# Where the Born rate is good enough

Harmonic chain, springs $K$, masses $M$, a few scattered sites with mass $M+\Delta M$. I have the exact decay rate of a travelling wave, with all repeated scattering at a defect included, divided by the Born rate, which stops at lowest order in $\Delta M$. I want to know when the short formula will do.

In (a), the size of the mass change doesn't settle it. The pink curve, for a defect four times as heavy as its neighbours, starts near 1 at the far left. The blue one, for a mere 20% change, collapses just before $\omega=2$, the top of the band. So frequency and mass must act together.

My guess is that what counts is how strongly the defect scatters its own scattered wave again. One more round multiplies the amplitude by a factor of size

$$s=\left|\frac{\Delta M}{M}\right|\tan\frac q2,\qquad \omega=2\sin\frac q2,$$

with $q$ the phase advance per site and $\omega$ in units of $\sqrt{K/M}$. If so, all curves should cross the dotted line at 0.9 with the same $s$.

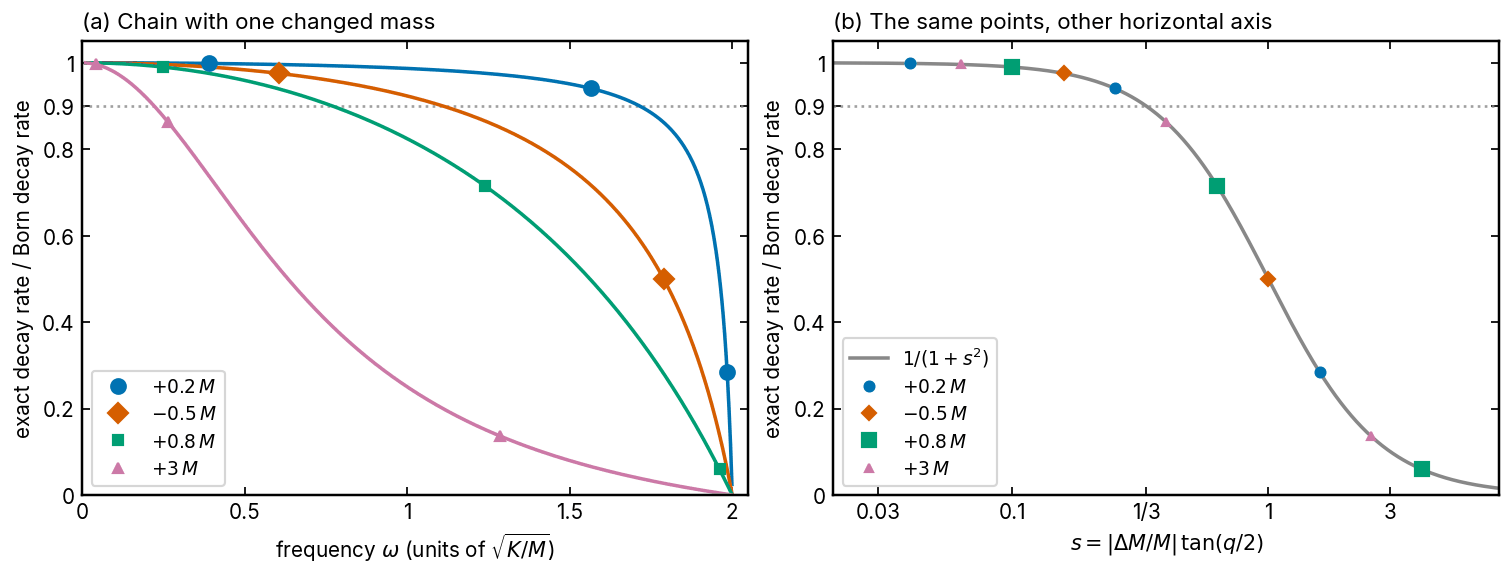

Quick test with the two extreme curves, using $\tan(q/2)=\omega/\sqrt{4-\omega^2}$:

- Blue crosses near $\omega=1.7$: $s\approx0.2\times1.7/1.05\approx0.32$.
- Pink crosses near $\omega=0.22$: $s\approx3\times0.22/1.99\approx0.33$.

The frequencies differ by a factor of almost eight, yet $s$ agrees within my reading error. Panel (b) shows the same for the marked points: all four masses fall on one curve.

The orange diamonds belong to a *lighter* mass, and they sit on that curve too. In this chain, each extra round also turns the phase by a quarter cycle. The first correction is therefore out of step with the Born amplitude, and the two add as the sides of a right angle. Summing all rounds divides the amplitude by $1\mp is$, and so the rate by $1+s^2$, whichever sign $\Delta M$ has. In three dimensions the phase is generally not a quarter cycle, so there the sign can matter.

Now the range. Requiring $1/(1+s^2)\ge0.9$ gives $s\le1/3$, or in frequency

$$\omega\le\frac{2}{\sqrt{1+9(\Delta M/M)^2}}.$$

At this limit the Born rate is 11% too high; below it, the error shrinks as $s^2$. I put $0.8$ and then $-0.5$ into the formula and looked for the green and orange crossings in (a). Both are where they should be.

For this chain, then: use Born up to $s=1/3$. A heavy defect uses up that allowance at long wavelengths. A slight one lasts through most of the band, but never to its top, where $\tan(q/2)$ grows without limit.